# What limits spin torque, thickness by thickness

A current along a heavy-metal film drives spin into a magnet on top. This diffusion model uses rough β-tungsten values: spin Hall angle $\theta=-0.30$, spin-diffusion length 1.5 nm. Spin current $J$ is scaled by its bulk value $\theta\sigma E$ (conductivity $\sigma$, field $E$); $\xi$ is the torque efficiency. Losses in (c) are rough estimates, each taken alone, and don't simply add.

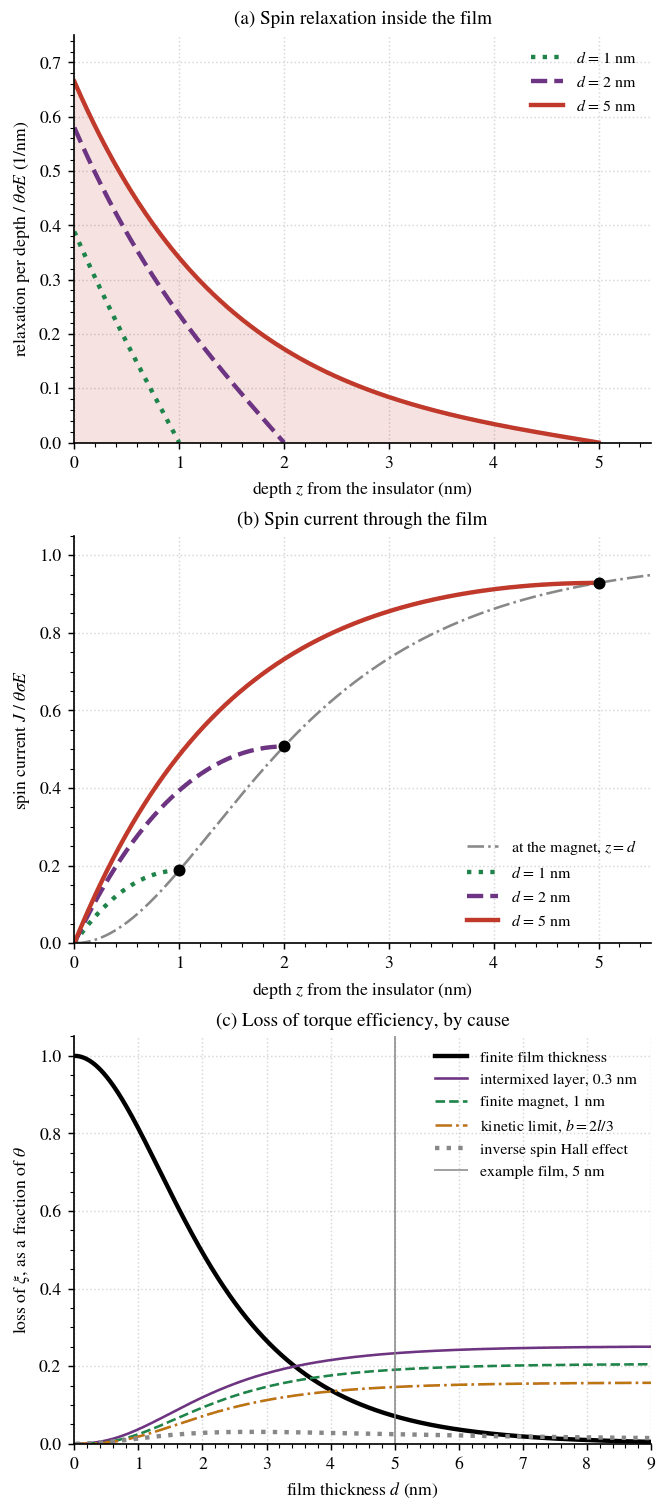

1. **Relaxation feeds the torque.** In (a), the 1 nm curve is nearly a triangle, with area $\tfrac12\times1\times0.39\approx0.19$. Find that number again at its black dot in (b). No spin enters from the insulator, so relaxation must supply what the magnet receives.

2. **Below 2 nm, thickness dominates.** The black curve in (c) towers over the rest. Interfaces cost little here because little spin reaches them.

3. **Then the interface takes over.** Follow black down through the three coloured curves. At the 5 nm line, intermixing costs about $0.23/0.07\approx3$ times as much as finite thickness. This assumes a mixed layer without its own spin Hall effect; the kinetic loss requires the electrons' angular imbalance to carry the whole spin current.

4. **The inverse spin Hall effect stays small.** It is second order in $\theta$. Only where black has sunk to the grey dots does it rival finite thickness.